# Appendix A. Limits and scaling of the large-component renormalisation

## A.1 Conventions and dimensional analysis

An electron of mass $m$ moves in the static potential energy $V$ of a fixed nucleus of charge $Ze$. The coupling is $\zeta=Z\alpha$, with $\alpha$ the fine-structure constant and $0<\zeta<1$. The nucleus is a point, $V=-\zeta\hbar c/r$, except where a radius $R$ is introduced. Write $\Pi=\boldsymbol\sigma\cdot\mathbf p$, so that $\Pi^2=p^2$, and measure $E$ from the rest energy. The Dirac equation for the large component $\varphi$ and the small component $\chi$ is

$$
H_D\begin{pmatrix}\varphi\\ \chi\end{pmatrix}=E\begin{pmatrix}\varphi\\ \chi\end{pmatrix},\qquad
H_D=\begin{pmatrix}V&c\Pi\\ c\Pi&V-2mc^2\end{pmatrix}. \tag{A1}
$$

Bound states are normalised by $\langle\varphi|\varphi\rangle+\langle\chi|\chi\rangle=1$. The *norm defect* of the large component is $w=1-\langle\varphi|\varphi\rangle=\langle\chi|\chi\rangle$.

From the reduced Compton wavelength $\lambda_C=\hbar/mc$ form the orbital length $a=\lambda_C/\zeta$, and take $\mathcal E=\zeta^2mc^2$ as the unit of energy. With $r=a\rho$, $V=\mathcal Ev$, $E=\mathcal E\epsilon$, $\Pi=(\hbar/a)\tilde\Pi$ and $\chi=\zeta\tilde\chi$, Eq. (A1) becomes

$$
(v-\epsilon)\varphi+\tilde\Pi\tilde\chi=0,\qquad
\tilde\Pi\varphi=\left[2+\zeta^2(\epsilon-v)\right]\tilde\chi .
$$

Hence $w$ is a function of $\zeta^2$, of the quantum numbers and, for an extended nucleus, of $b=R/a$. Changing $c$ at fixed charge and mass leaves $a$ and $\mathcal E$ unchanged. An expansion in $1/c^2$ is therefore an expansion in $\zeta^2$, in which $w$ starts at order $\zeta^2$.

Numbers refer to the one-electron gold ion, $Z$ = 79, for which $\zeta$ = 0.5765, $\lambda_C$ = 386 fm, $a$ = 670 fm and $\mathcal E$ = 169.8 keV.

## A.2 Renormalisation at arbitrary coupling

Assume that the electronic states, those with $E+mc^2>0$, span the subspace $\chi=X\varphi$, where $X$ is a bounded, energy-independent operator and $\varphi$ is arbitrary. The upper row of (A1) gives $L\varphi=E\varphi$, and the lower row determines $X$:

$$
L=V+c\Pi X,\qquad 2mc^2X=c\Pi+[V,X]-cX\Pi X. \tag{A2}
$$

With the column operator $U=(1,X)^{\mathsf T}$, these two relations read $H_DU=UL$. Multiplication by $U^\dagger$ gives $SL=U^\dagger H_DU$, where $S=U^\dagger U=1+X^\dagger X$. The right-hand side is Hermitian, so $SL=L^\dagger S$: the operator $L$ is Hermitian in the metric $S$. Since $S\ge1$, it has an invertible positive square root, and we define

$$
\psi=S^{1/2}\varphi,\qquad
H=S^{1/2}LS^{-1/2}=S^{-1/2}\,U^\dagger H_DU\,S^{-1/2}. \tag{A3}
$$

The first form of $H$ shows that it has the spectrum of $L$, and the second that it is Hermitian. The norm is restored, because $\langle\psi|\psi\rangle=\langle\varphi|S|\varphi\rangle=1$.

## A.3 The order $1/c^2$

For smooth $V$ and momenta $p\ll mc$, iteration of (A2) gives the formal series

$$
X=\frac{\Pi}{2mc}+\frac{[V,\Pi]}{4m^2c^3}-\frac{\Pi^3}{8m^3c^3}+O(c^{-5}),
$$

$$
L=H_0+\frac{\Pi V\Pi-p^2V}{4m^2c^2}-\frac{p^4}{8m^3c^2}+O(c^{-4}),\qquad H_0=\frac{p^2}{2m}+V .
$$

At this order the anti-Hermitian part of $L$ comes from the product $p^2V$:

$$
A=\tfrac12(L-L^\dagger)=-\frac{[p^2,V]}{8m^2c^2}. \tag{A4}
$$

To the same order $S^{1/2}=1+p^2/8m^2c^2$. The transformation (A3) thus adds $[p^2,H_0]/8m^2c^2=-A$ to $L$, cancels (A4), and leaves

$$
H=H_0+\frac{\Pi V\Pi}{4m^2c^2}-\frac{\{p^2,H_0\}}{8m^2c^2}+O(c^{-4}), \tag{A5}
$$

where braces denote the anticommutator. The identity $\Pi V\Pi=\tfrac12\{p^2,V\}+\tfrac12\hbar^2\nabla^2V+\hbar\boldsymbol\sigma\cdot(\nabla V\times\mathbf p)$ separates the correction into mass–velocity, Darwin and spin–orbit terms:

$$
H-H_0\simeq-\frac{p^4}{8m^3c^2}+\frac{\hbar^2\nabla^2V}{8m^2c^2}+\frac{\hbar\,\boldsymbol\sigma\cdot(\nabla V\times\mathbf p)}{4m^2c^2}. \tag{A6}
$$

**Size of the removed term.** Let $|i\rangle$ be orthonormal eigenstates of $H_0$ with energies $E_i^0$. Since $[p^2,V]=[p^2,H_0]$, and since distinct Dirac states are orthogonal, to leading order

$$
A_{ij}=\frac{(E_i^0-E_j^0)\langle i|p^2|j\rangle}{8m^2c^2},\qquad
\langle\varphi_i|\varphi_j\rangle=-\langle\chi_i|\chi_j\rangle=-\frac{\langle i|p^2|j\rangle}{4m^2c^2}\quad(i\ne j).
$$

Thus $A$ vanishes within each degenerate level and shifts no energy at order $1/c^2$. Between different levels it accounts for the overlap of the large components.

For the point nucleus we use these formulas, and (A5), as matrix elements between Schrödinger states. The radial functions $2e^{-\rho}$ (1s) and $(1-\rho/2)e^{-\rho/2}/\sqrt2$ (2s) give $\langle1s|p^2|2s\rangle=(8\sqrt2/27)\hbar^2/a^2$, and their energies differ by $3\mathcal E/8$. Therefore

$$
A_{1s,2s}=-\frac{\sqrt2}{72}\,\zeta^4mc^2,\qquad
\langle\varphi_{1s}|\varphi_{2s}\rangle=-\frac{2\sqrt2}{27}\,\zeta^2 .
$$

For gold these leading terms are −1.11 keV and −0.0348. Both vanish after renormalisation.

**The 1s energy.** Here $E^0=-\mathcal E/2$, and the leading norm defect is $w_0=\langle p^2\rangle/4m^2c^2=\zeta^2/4$. The first correction in (A5) contributes $-\zeta^4mc^2/4$. The anticommutator contributes $-E^0w_0=+\zeta^4mc^2/8$ and cancels half of it. For gold, $E^0$ = -84.91 keV, the two corrections are -14.11 keV and 7.06 keV, and the total is -91.97 keV.

## A.4 Dependence on the coupling

Dimensional analysis fixes the total energy in the form $W=E+mc^2=mc^2f(\zeta,R/\lambda_C)$. At fixed $\zeta$, $c$ and $R$ it follows that $m\,\partial_mW=W+R\,\partial_RW$. The mass enters $H_D+mc^2$ as $+mc^2$ in the upper block and $-mc^2$ in the lower, so the Hellmann–Feynman theorem gives $m\,\partial_mW=mc^2(1-2w)$. Equating the two expressions,

$$
w=-\frac{E+R\,\partial_RE}{2mc^2}. \tag{A7}
$$

For a point nucleus the norm defect is the binding energy divided by $2mc^2$.

With $\gamma=\sqrt{1-\zeta^2}$ and a constant spinor $\xi$, the 1s solution of (A1) is

$$
\varphi\propto\rho^{\gamma-1}e^{-\rho}\xi,\qquad
\chi=\frac{i\zeta}{1+\gamma}\,\boldsymbol\sigma\cdot\hat{\mathbf r}\,\varphi,\qquad
E=(\gamma-1)mc^2. \tag{A8}
$$

The energy expands as $-mc^2(\zeta^2/2+\zeta^4/8+\dots)$, in agreement with Section A.3. Both (A7) and the amplitude ratio in (A8) give

$$
w=\frac{1-\gamma}{2},\qquad w(1-w)=\frac{\zeta^2}{4}. \tag{A9}
$$

For gold, $\gamma$ = 0.8171, $E$ = -93.46 keV and $w$ = 0.0914, compared with $w_0$ = 0.0831. The large component carries 90.9 % of the norm.

The limit $\zeta\to1$ is reached by lowering $c$ at fixed charge. With $d=1-\zeta$ and $\gamma^2=d(2-d)$, the two regimes are

$$
w=\frac{\zeta^2}{4}\left(1+\frac{\zeta^2}{4}+\dots\right)\quad(\zeta\ll1),\qquad
w=\frac12-\sqrt{\frac d2}\left(1-\frac d4+\dots\right)\quad(d\ll1).
$$

At strong coupling the two components approach equal weight, and the branch point at $\zeta=1$ sets the radius of convergence of the weak-coupling series. The leading forms $\zeta^2/4$ and $\tfrac12-\sqrt{d/2}$ both lie below $w$. They cross where $\zeta^2=2(1-\zeta)$, that is at $\zeta=\sqrt3-1$ = 0.732. Gold lies on the weak-coupling side.

The plot below shows the exact 1s norm defect (A9) of a point nucleus and its two leading forms against $\zeta$, with gold marked at $\zeta$ = 0.5765. The defect follows $\zeta^2/4$ at weak coupling and rises to $1/2$ with a vertical tangent at $\zeta=1$; the strong-coupling form is useful only near that end and is negative for $\zeta<1/2$. At the crossover both forms fall short of $w$ by 16 %.

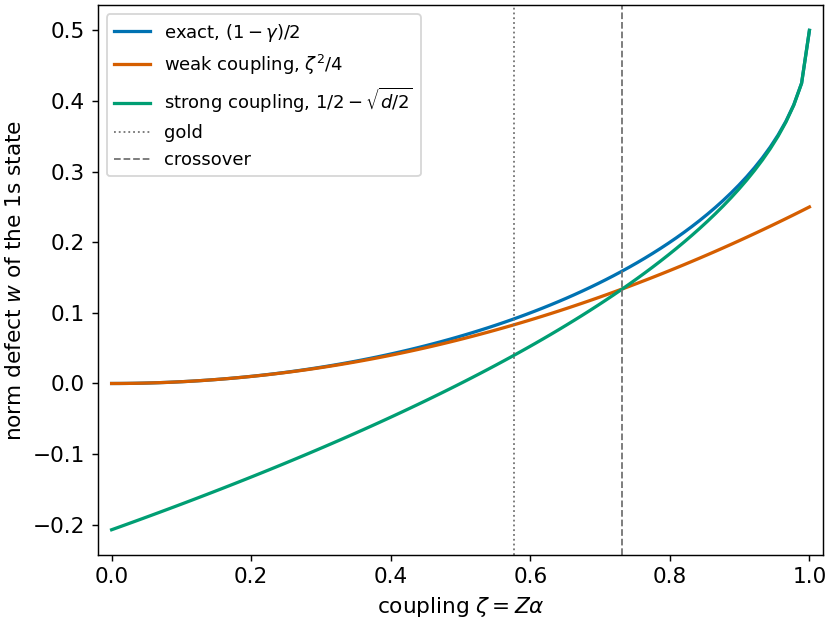

By (A9), $(w-w_0)/w=w$: the relative error of the leading estimate equals the norm defect itself. It reaches a tolerance $\eta$ at $\zeta=2\sqrt{\eta(1-\eta)}$. This corresponds to $Z$ = 27.3 for $\eta$ = 0.01, and to $Z$ = 82.2 for $\eta$ = 0.1.

## A.5 Dependence on momentum

The terms of $X$ that contain no $V$ are summed by solving (A2) with $V=0$. With $q=p/mc$,

$$
X=\frac{\Pi/mc}{1+\sqrt{1+q^2}},\qquad
S^{1/2}=\left(\frac{2\sqrt{1+q^2}}{1+\sqrt{1+q^2}}\right)^{1/2}.
$$

The two regimes are

$$
S^{1/2}=1+\frac{q^2}{8}-\frac{9q^4}{128}+\dots\quad(q\ll1),\qquad
S^{1/2}=\sqrt2\left(1-\frac1{2q}+\dots\right)\quad(q\gg1).
$$

The branch points $q=\pm i$ limit the first series to $q<1$, which marks the crossover. The full factor stays below $\sqrt2$, whereas the truncation $1+q^2/8$ is unbounded and passes $\sqrt2$ at $q$ = 1.82.

The Schrödinger 1s state has the momentum distribution $(32/\pi)k^2(1+k^2)^{-4}$ in $k=pa/\hbar=q/\zeta$. Its moments $M_l=\langle k^{2l}\rangle$ are $M_0=M_1=1$ and $M_2=5$. Substituting $t=1/k$, the share of each moment that comes from $q>1$ is

$$
F_l=\frac{32}{\pi M_l}\int_0^\zeta\frac{t^{4-2l}\,dt}{(1+t^2)^4}
=\frac{32\,\zeta^{5-2l}}{\pi M_l(5-2l)}\left[1+O(\zeta^2)\right].
$$

For gold the integral places 5.74 % of the probability, 33.2 % of $w_0$ and 82.9 % of the mass–velocity energy outside the radius of convergence. For $l=3$ the integral diverges at $t=0$, so $p^6$ has no finite expectation value in this state.

## A.6 Dependence on distance

For an eigenstate, the lower row of (A1) gives $\chi=c\Pi\varphi/(2mc^2+E-V)$. The leading approximation $\chi^{(1)}=\Pi\varphi/2mc$ replaces the denominator by $2mc^2$. For the state (A8),

$$
\frac{|\chi^{(1)}|}{|\chi|}=1+\frac{E-V}{2mc^2}=(1-w)\left(1+\frac{r_*}{r}\right),\qquad r_*=(1-\gamma)a .
$$

For $r\gg r_*$ the ratio tends to $1-w$, with relative correction $r_*/r$. For $r\ll r_*$ it grows as $\zeta^2a/2r$, with relative correction $r/r_*$. The expansion is therefore non-uniform in $r$ at every coupling.

For small $\zeta$ the three lengths scale as $a:\lambda_C:r_*\simeq1:\zeta:\zeta^2/2$. The probability inside the crossover radius is

$$
P_*=\frac{1}{\Gamma(2\gamma+1)}\int_0^{4w}x^{2\gamma}e^{-x}\,dx ,
$$

which behaves as $\zeta^6/6$ for $\zeta\to0$. For gold, $r_*$ = 123 fm and $P_*$ = 0.0141.

The inner region affects the truncated metric $1+p^2/4m^2c^2$ when it is applied to the Dirac large component. The logarithmic derivative of $\varphi$ with respect to $\rho$ is $-[1+(1-\gamma)/\rho]$. With $\langle\rho^{-1}\rangle=1/\gamma$ and $\langle\rho^{-2}\rangle=2/[\gamma(2\gamma-1)]$ for $\gamma>1/2$,

$$
\frac{\langle\varphi|p^2|\varphi\rangle}{4m^2c^2\langle\varphi|\varphi\rangle}=\frac{\zeta^2}{4(2\gamma-1)},\qquad
\frac{\langle\varphi|X^\dagger X|\varphi\rangle}{\langle\varphi|\varphi\rangle}=\frac{\zeta^2}{(1+\gamma)^2}.
$$

At weak coupling these are $w_0(1+\zeta^2+\dots)$ and $w_0(1+\zeta^2/2+\dots)$. For gold they are 0.131 and 0.101. The first diverges at $\zeta=\sqrt3/2$, while the second remains below 1 for all $\zeta<1$.

## A.7 Dependence on the principal quantum number

For a point nucleus, inserting the Sommerfeld fine-structure formula into (A7) gives

$$
w_{nj}=\frac12-\frac12\left[1+\frac{\zeta^2}{(n-\delta_j)^2}\right]^{-1/2},\qquad
\delta_j=j+\tfrac12-\sqrt{(j+\tfrac12)^2-\zeta^2},
$$

where $j$ is the total angular momentum. The defect is largest for 1s and decreases with $n$. For $n\gg1$,

$$
w_{nj}=\frac{\zeta^2}{4n^2}\left[1+\frac{2\delta_j}{n}+O(n^{-2})\right].
$$

For gold, $\delta_{1/2}$ = 0.183, and the 2s defect is 0.0234.

## A.8 Dependence on the nuclear radius

Model the nucleus as a uniformly charged sphere, so that $v=-(3-\rho^2/b^2)/2b$ for $\rho<b$.

**Small radius.** For $b\ll1$, work to first order in the difference $\Delta V$ from the point potential, and to leading order in $b$. The radial density of (A8) inside the sphere is then $2^{2\gamma+1}\rho^{2\gamma}/\Gamma(2\gamma+1)$. Integrating it against $\Delta V$ and applying (A7),

$$
\Delta E=\frac{3\,(2b)^{2\gamma}\,\mathcal E}{\gamma(2\gamma+3)\Gamma(2\gamma+2)},\qquad
\Delta w=-\frac{(1+2\gamma)\,\Delta E}{2mc^2}.
$$

For $\zeta\to0$ this gives $w=w_0(1-12b^2/5+\dots)$. With an assumed radius of 7 fm, the model has $b$ = 0.0105 and the first-order change $\Delta w$ = −1.6 × 10⁻⁴, which lowers $w$ by 0.18 %.

**Large radius.** For $b\gg1$ the interior potential is that of an oscillator with $\hbar\omega=\mathcal E\,b^{-3/2}$. Its ground state has the width $ab^{3/4}\ll R$, and we take it as the unperturbed state. With $\langle p^4\rangle=\tfrac{15}{4}(m\hbar\omega)^2$ and $\nabla^2V=3m\omega^2$, Eq. (A6) gives

$$
E\simeq-\frac{3\mathcal E}{2b}+\frac32\hbar\omega-\frac{3(\hbar\omega)^2}{32mc^2}.
$$

The term proportional to $1/R$ drops out of (A7), leaving

$$
w\simeq\frac{3\zeta^2}{8b^{3/2}}\left(1-\frac{\zeta^2}{4b^{3/2}}\right).
$$

At weak coupling the leading small-radius and large-radius forms cross at $b=(3/2)^{2/3}$.

## A.9 Crossovers

| Parameter | Quantity | Small regime | Large regime | Crossover | Gold 1s |
|---|---|---|---|---|---|
| $\zeta$ | $w$ | $\zeta^2/4$ | $\tfrac12-\sqrt{(1-\zeta)/2}$ | 0.732 | 0.576 |
| $q$ | free $S^{1/2}$ | $1+q^2/8$ | $\sqrt2\,(1-1/2q)$ | 1 | 0.576 (Schrödinger root mean square) |
| $r/r_*$ | $\lvert\chi^{(1)}\rvert/\lvert\chi\rvert$ | $\zeta^2a/2r$ | $1-w$ | 1 | 5.47 (at $r=a$) |
| $b$ | $w/w_0$ for $\zeta\to0$ | $1-12b^2/5$ | $\tfrac32b^{-3/2}$ | 1.31 | 0.0105 (assumed radius) |